\textbf{Student.} Electrons obey the exclusion principle. How can the Zhang--Hansson--Kivelson theory describe a quantum Hall state as a Bose condensate?

\textbf{Lecturer.} By a change of variables followed by an approximation. Take $N$ electrons of charge $-e$ ($e>0$) and band mass $M$ in the $xy$ plane, in a single spin and valley state, at zero temperature and without disorder. In SI units,
\begin{equation}
H=\sum_i\frac{[\mathbf p_i+e\mathbf A(\mathbf r_i)]^2}{2M}+\sum_{i<j}V(|\mathbf r_i-\mathbf r_j|),\qquad \nabla\times\mathbf A=B>0,
\end{equation}
where a curl means its $z$ component and $\nabla\cdot\mathbf A=0$. A uniform background neutralises the mean density $\rho_0$. The Fourier transform $V_q$ is non-negative, bounded at large $q$, and at most of order $1/q$ at small $q$. Define $\omega_c=eB/M$, $\ell=\sqrt{\hbar/eB}$ and the filling $\nu=h\rho_0/eB$.

With $z=x-iy$, $z_{ij}=z_i-z_j$ and a positive odd integer $m$, write the wave function as
\begin{equation}
\Psi=\prod_{i<j}\left(\frac{z_{ij}}{|z_{ij}|}\right)^{m}\Phi .
\label{eq:map}
\end{equation}
The prefactor has modulus one and changes sign under any exchange of two particles. Since $\Psi$ is antisymmetric, $\Phi$ is symmetric and describes bosons.

\textbf{Student.} But the momentum operator acts on that prefactor too.

\textbf{Lecturer.} It does. We have $z_{ij}/|z_{ij}|=e^{-i\alpha_{ij}}$, with $\alpha_{ij}$ the polar angle of $\mathbf r_i-\mathbf r_j$. Hence $\Phi$ obeys the same Hamiltonian with $\mathbf A$ replaced by $\mathbf A+\mathbf a$, where $\mathbf a(\mathbf r_i)=-(m\hbar/e)\sum_{j\ne i}\nabla_i\alpha_{ij}$. The gradient of a polar angle has no divergence and has circulation $2\pi$ about its origin, so
\begin{equation}
\nabla\cdot\mathbf a=0,\qquad \nabla\times\mathbf a=-m\frac he\,\rho ,
\label{eq:flux}
\end{equation}
with $\rho$ the particle density. Each boson carries $m$ flux quanta opposed to the applied field.

\textbf{Student.} Then you have traded statistics for a long-range interaction. Where does the approximation enter?

\textbf{Lecturer.} I describe the bosons by a smooth field $\phi=\sqrt\rho\,e^{i\theta}$, use its density in \eqref{eq:flux}, and keep fluctuations about a uniform state to second order. That is the Gaussian theory. With $n=\rho-\rho_0$, the kinetic momentum $\boldsymbol\Pi=\hbar\nabla\theta+e(\mathbf A+\mathbf a)$ and a probing scalar potential $A_0$, the boson Lagrangian and energy are
\begin{equation}
L=\int d^2r\left[-\hbar\rho\,\partial_t\theta+ea_0\left(\rho+\frac{e}{mh}\nabla\times\mathbf a\right)\right]-U,
\label{eq:L}
\end{equation}
\begin{equation}
U=\int d^2r\left[\frac{\rho\,\Pi^2}{2M}+\frac{\hbar^2(\nabla\sqrt\rho)^2}{2M}-eA_0n\right]+\frac12\iint d^2r\,d^2r'\,n(\mathbf r)V(|\mathbf r-\mathbf r'|)n(\mathbf r').
\label{eq:U}
\end{equation}
The multiplier $a_0$ enforces \eqref{eq:flux}; the product $a_0\nabla\times\mathbf a$ is the Chern--Simons term in Coulomb gauge. The electric current is $\mathbf j=-\delta U/\delta\mathbf A=-e\rho\boldsymbol\Pi/M$.

\textbf{Student.} These bosons are charged and sit in a magnetic field. Why should a uniform state exist?

\textbf{Lecturer.} At uniform density they feel the net field $b=B-mh\rho_0/e$. Set $A_0=0$ and let $\theta$ be free of vortices. By Stokes' theorem, the circulation of $\boldsymbol\Pi$ around a circle of radius $r$ is $C=\pi r^2eb$. The Cauchy--Schwarz inequality gives $\oint\Pi^2\,dl\ge C^2/2\pi r$, so on a disc of radius $R$
\begin{equation}
U\ge\frac{\rho_0}{2M}\int_0^R\frac{C^2}{2\pi r}\,dr=\frac{\pi\rho_0e^2b^2R^4}{16M}.
\label{eq:bound}
\end{equation}
This outgrows the area unless $b=0$. A uniform condensate of finite energy per area therefore exists only at
\begin{equation}
\nu=\frac1m,\qquad \rho_0=\frac{1}{2\pi m\ell^2},\qquad \omega_c=\frac{mh\rho_0}{M}.
\label{eq:nu}
\end{equation}
There the mean of $\mathbf a$ cancels $\mathbf A$, and constant $\theta$ gives $U=0$. This is the minimum, because every term is non-negative.

\textbf{Student.} A slow twist of the phase costs almost nothing. Shouldn't you get gapless sound?

\textbf{Lecturer.} A moving phase twist compresses the fluid, and compression creates flux. Use Fourier amplitudes normalised by the square root of the area. By \eqref{eq:flux}, a density wave $n_{\mathbf q}$ produces a transverse $\delta\mathbf a$ of magnitude $mh|n_{\mathbf q}|/eq$. Its cross term with the longitudinal $\nabla\theta$ integrates to zero, and $(\nabla\sqrt\rho)^2$ becomes $(\nabla n)^2/4\rho_0$. Thus, for $A_0=0$,
\begin{equation}
U_2=\frac12\sum_{\mathbf q}\left[\frac{\rho_0\hbar^2q^2}{M}|\theta_{\mathbf q}|^2+K_q|n_{\mathbf q}|^2\right],\qquad
K_q=\frac{M\omega_c^2}{\rho_0q^2}+V_q+\frac{\hbar^2q^2}{4M\rho_0},
\label{eq:U2}
\end{equation}
where \eqref{eq:nu} has simplified the flux term $\rho_0(mh)^2/Mq^2$. The first term of \eqref{eq:L} makes $\hbar\theta$ the momentum conjugate to $n$, so $[n(\mathbf r),\theta(\mathbf r')]=i\delta(\mathbf r-\mathbf r')$. With the probe restored, Hamilton's equations read
\begin{equation}
\partial_tn_{\mathbf q}=\frac{\rho_0\hbar q^2}{M}\theta_{\mathbf q},\qquad
\hbar\,\partial_t\theta_{\mathbf q}=-K_qn_{\mathbf q}+eA_{0\mathbf q}.
\label{eq:eom}
\end{equation}
Each mode is an oscillator of mass $\mu_q=M/\rho_0q^2$ and stiffness $K_q$, whence
\begin{equation}
\omega_q^2=\frac{K_q}{\mu_q}=\omega_c^2+\frac{\rho_0q^2V_q}{M}+\left(\frac{\hbar q^2}{2M}\right)^2 .
\label{eq:disp}
\end{equation}
The $1/q^2$ in the stiffness cancels that in the mass. Since $q^2V_q\to0$, the gap at $q=0$ is $\hbar\omega_c$, whatever the interaction strength.

\textbf{Student.} You cancelled the magnetic field, though. What is left to produce a Hall current?

\textbf{Lecturer.} The flux carried by displaced charge. Apply a weak static field $\mathbf E=-\nabla A_0$. Equation \eqref{eq:eom} gives $\theta_{\mathbf q}=0$ and
\begin{equation}
n_{\mathbf q}=\frac{eA_{0\mathbf q}}{K_q}=\frac{e\rho_0}{M\omega_q^2}(\nabla\cdot\mathbf E)_{\mathbf q}.
\end{equation}
The current $\mathbf j=-e^2\rho_0\,\delta\mathbf a/M$ has no divergence, and \eqref{eq:flux} gives $\nabla\times\mathbf j=e\omega_cn$. The field $\hat{\mathbf z}\times\mathbf E$ also has no divergence, and its curl is $\nabla\cdot\mathbf E$. A Fourier component with $q\ne0$ is fixed by its divergence and curl, so
\begin{equation}
\mathbf j_{\mathbf q}=\frac{e^2\rho_0\omega_c}{M\omega_q^2}\,\hat{\mathbf z}\times\mathbf E_{\mathbf q}
\;\xrightarrow{\,q\to0\,}\;\sigma_H\,\hat{\mathbf z}\times\mathbf E_{\mathbf q},\qquad \sigma_H=\frac{e^2}{mh}.
\end{equation}
No current flows along $\mathbf E$. In the convention $j_i=\sigma_{ij}E_j$ we have $\sigma_{yx}=-\sigma_{xy}=\sigma_H$; with the magnetic field along $-\hat{\mathbf z}$, $\sigma_{xy}=+e^2/mh$.

\textbf{Student.} Every boson has charge $-e$. I don't see how an excitation can carry a fraction of that.

\textbf{Lecturer.} Let $\theta$ advance by $2\pi\kappa$ counterclockwise around a zero of $\rho$, with $\kappa$ an integer because $\phi$ is single-valued. Suppose the excess number $\delta N=\int n\,d^2r$ around it converges. By \eqref{eq:flux} and \eqref{eq:nu}, the circulation of $\boldsymbol\Pi$ on large circles tends to $C=h(\kappa-m\,\delta N)$. If this is not zero, the integral in \eqref{eq:bound} diverges as $\ln R$. A vortex of finite energy therefore has
\begin{equation}
\delta N=\frac{\kappa}{m},\qquad Q=-e\,\delta N=-\kappa\,\frac em .
\end{equation}
Winding $\kappa=-1$ gives a quasihole of charge $e/m$, and $\kappa=+1$ a quasiparticle of charge $-e/m$. The total $N$ is fixed, so the compensating charge lies at the boundary or in other vortices.

\textbf{Student.} You keep saying condensate. Does the order survive the zero-point motion of those oscillators?

\textbf{Lecturer.} As a power law. In an oscillator's ground state the coordinate has variance $\hbar/2\mu_q\omega_q$ and the momentum $\hbar\mu_q\omega_q/2$. In terms of the structure factor $S_q$,
\begin{equation}
\langle|n_{\mathbf q}|^2\rangle=\rho_0S_q,\qquad
\langle|\theta_{\mathbf q}|^2\rangle=\frac{1}{4\rho_0S_q},\qquad
S_q=\frac{\hbar q^2}{2M\omega_q}.
\label{eq:S}
\end{equation}
At small $q$, $S_q\to q^2\ell^2/2$, so the phase variance tends to $\pi m/q^2$.

In the Gaussian theory I take $\ln\phi$ to be linear in the fluctuations: $\phi\propto e^{\chi}$ with $\chi=n/2\rho_0+i\theta$. The boson density matrix is $g(r)=\langle\phi^\dagger(\mathbf r)\phi(0)\rangle$, normalised to $g(0)=\rho_0$. For operators linear in the oscillator variables, Wick's theorem gives $\langle e^Xe^Y\rangle=\exp\langle X^2/2+Y^2/2+XY\rangle$. With $X=\chi^\dagger(\mathbf r)$ and $Y=\chi(0)$, the first two terms are independent of $r$. The third has the Fourier transform
\begin{equation}
W_q=\frac{S_q}{4\rho_0}+\frac{1}{4\rho_0S_q}-\frac{1}{2\rho_0}=\frac{(1-S_q)^2}{4\rho_0S_q},
\end{equation}
where $-1/2\rho_0$ comes from the commutator of $n$ and $\theta$. The angular integral produces a Bessel function:
\begin{equation}
\ln\frac{g(r)}{\rho_0}=-\int_0^\infty\frac{q\,dq}{2\pi}\,W_q\,[1-J_0(qr)] .
\label{eq:g}
\end{equation}

\textbf{Student.} That integral runs to infinite $q$. Couldn't short distances change the decay?

\textbf{Lecturer.} By \eqref{eq:disp} and our conditions on $V_q$, $W_q=O(q^{-4})$ at large $q$ and $W_q=\pi m/q^2+O(1/q)$ at small $q$. Subtract $\pi m/q^2$ for $q<1/\ell$. The remainder is integrable over the plane, so by the Riemann--Lebesgue lemma its contribution tends to a constant as $r\to\infty$. The subtracted piece contributes
\begin{equation}
-\frac m2\int_0^{r/\ell}\frac{1-J_0(t)}{t}\,dt=-\frac m2\ln\frac r\ell+\text{const}+o(1).
\end{equation}
Short distances therefore affect the amplitude but leave the exponent unchanged:
\begin{equation}
g(r)\propto\left(\frac{\ell}{r}\right)^{m/2},\qquad r\gg\ell .
\end{equation}

\textbf{Student.} All this rests on the Gaussian truncation. What electron state does it describe, and can we check it without truncating?

\textbf{Lecturer.} The oscillator ground state is $\Phi\propto\exp(-\sum_{\mathbf q}|n_{\mathbf q}|^2/4\rho_0S_q)$. Use the small-$q$ form of $S_q$ throughout. Since $2\pi/q^2$ is the transform of $-\ln r$, the exponent becomes $(m/2)\iint n(\mathbf r)\ln|\mathbf r-\mathbf r'|\,n(\mathbf r')$. Insert point particles on a background disc and drop their self-terms. Each pair contributes $m\ln|z_{ij}|$, and the background contributes $-m\pi\rho_0|z_i|^2/2=-|z_i|^2/4\ell^2$ per particle, up to a constant. Restoring the phase \eqref{eq:map} gives Laughlin's function,
\begin{equation}
\Psi\propto\prod_{i<j}z_{ij}^{\,m}\,\exp\left(-\sum_i\frac{|z_i|^2}{4\ell^2}\right).
\end{equation}

For the check set $m=1$, $V=0$ and $w=z/\sqrt2\,\ell$. The product is then a Vandermonde determinant, so $\Psi$ is the Slater determinant of the lowest-Landau-level orbitals $w^ke^{-|w|^2/2}$, $k=0,\dots,N-1$. Each orbital has the minimum energy $\hbar\omega_c/2$, which makes $\Psi$ an exact ground state. Promotion to the next level costs $\hbar\omega_c$, our gap. Multiplying by $\prod_iw_i$, a winding $\kappa=-1$, shifts every $k$ to $k+1$ and empties the central orbital, leaving charge $+e$.

For $N\to\infty$, summing over the normalised orbitals gives an electron density matrix of modulus $|g_F(r)|=\rho_0e^{-r^2/4\ell^2}$. By Wick's theorem, the structure factor is one minus the Fourier transform of $|g_F|^2/\rho_0$. With $u=q^2\ell^2/2$,
\begin{equation}
S_q^{\rm det}=1-e^{-u},\qquad S_q^{\rm Gauss}=\frac{u}{\sqrt{1+u^2}} .
\label{eq:SS}
\end{equation}
They agree at order $u$ and differ at order $u^2$.

\textbf{Student.} But your $g_F$ falls faster than any power. Doesn't that contradict algebraic order?

\textbf{Lecturer.} The power law belongs to the bosons, whose wave function here is $\Phi=|\Psi|$. Put the two arguments of their density matrix at $w=\pm s$, with $s=r/(2\sqrt2\,\ell)$. The product of the two wave functions contains the squared Vandermonde determinant of the other $N-1$ particles, with a factor $|w_j^2-s^2|$ for each. Andr\'eief's identity turns the integral over those particles into a determinant of one-particle integrals:
\begin{equation}
\frac{g^{\rm det}(r)}{\rho_0}=\frac{e^{-s^2}\det G}{(N-1)!},\qquad
G_{kl}=\int\frac{d^2w}{\pi}\,\frac{\bar w^kw^l}{\sqrt{k!\,l!}}\,|w^2-s^2|\,e^{-|w|^2},
\label{eq:det}
\end{equation}
with $k,l=0,\dots,N-2$. At $s=0$, $G$ is diagonal with entries $k+1$, which confirms the normalisation. Expanding $|w^2-s^2|$ binomially, separately inside and outside $|w|=s$, gives each entry as a series of incomplete gamma functions.

\textbf{Student.} Then show me both answers for a silicon MOSFET at $\nu=1$.

\textbf{Lecturer.} Model the inversion layer as a sheet of zero thickness with one occupied spin and valley state and an assumed mass $M=0.2\,m_e$; the numbers belong to this model. At $B=10$~T, $\ell=8.11$~nm and the area per electron is 414~nm$^2$. The gap is 5.79~meV, and $1/\sigma_H=25813\ \Omega$.

Place the sheet between half-spaces of silicon, with $\epsilon_{\rm Si}=11.7$ (compiled value, Ioffe Institute), and oxide, with an assumed $\epsilon_{\rm ox}=4$. Then $V_q=e^2/[\epsilon_0(\epsilon_{\rm Si}+\epsilon_{\rm ox})q]$. At $q\ell=0.5$, equation \eqref{eq:disp} gives a mode energy of 9.97~meV, against 5.83~meV for $V=0$.

For the comparison with the determinant I set $V=0$ and evaluate \eqref{eq:SS}, \eqref{eq:g} and \eqref{eq:det}, the last with $N=17$. Take $r_1=24$~nm and $r_2=48$~nm, and define the effective exponent $\eta=\ln[g(r_1)/g(r_2)]/\ln(r_2/r_1)$.

\begin{center}
\begin{tabular}{lcc}
 & Gaussian theory & Slater determinant\\
\hline
$S_q$ at $q\ell=0.5$ & 0.124 & 0.118\\
$g(r_1)/\rho_0$ & 0.712 & 0.604\\
$g(r_2)/\rho_0$ & 0.508 & 0.428\\
$\eta$ & 0.487 & 0.499
\end{tabular}
\end{center}

At $r_2$ the electron density matrix has fallen to $|g_F|/\rho_0=0.00016$, less than a hundredth of either boson value. The Gaussian theory overestimates $g(r_2)$ by a factor of 1.19, while both effective exponents lie within 5\% of the predicted $m/2=1/2$.

The slow tail belongs to the bosons alone: plotted against $r$ for $m=1$, $V=0$ and $B=10$~T, their Gaussian $g(r)$ stays large while the electron $|g_F|$ dies out within a few magnetic lengths. A pure $r^{-1/2}$ law drawn through the determinant value at $r_2$ also passes through the one at $r_1$, both for $N=17$. At large $r$ the Gaussian curve follows the same power with a larger amplitude.

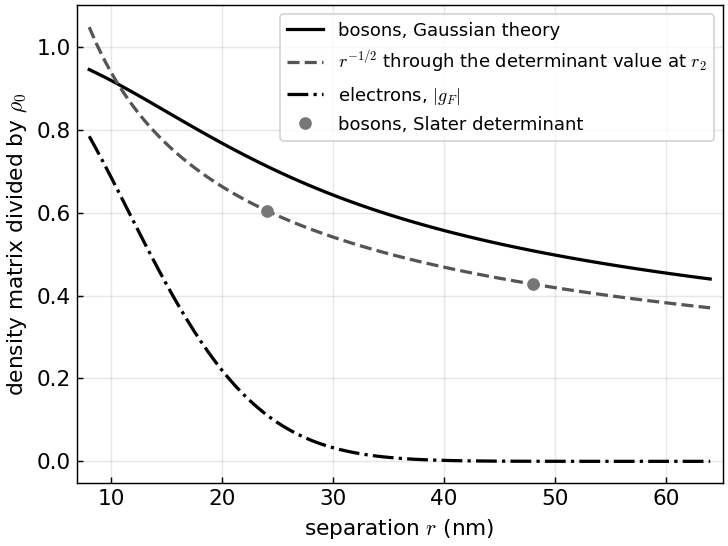

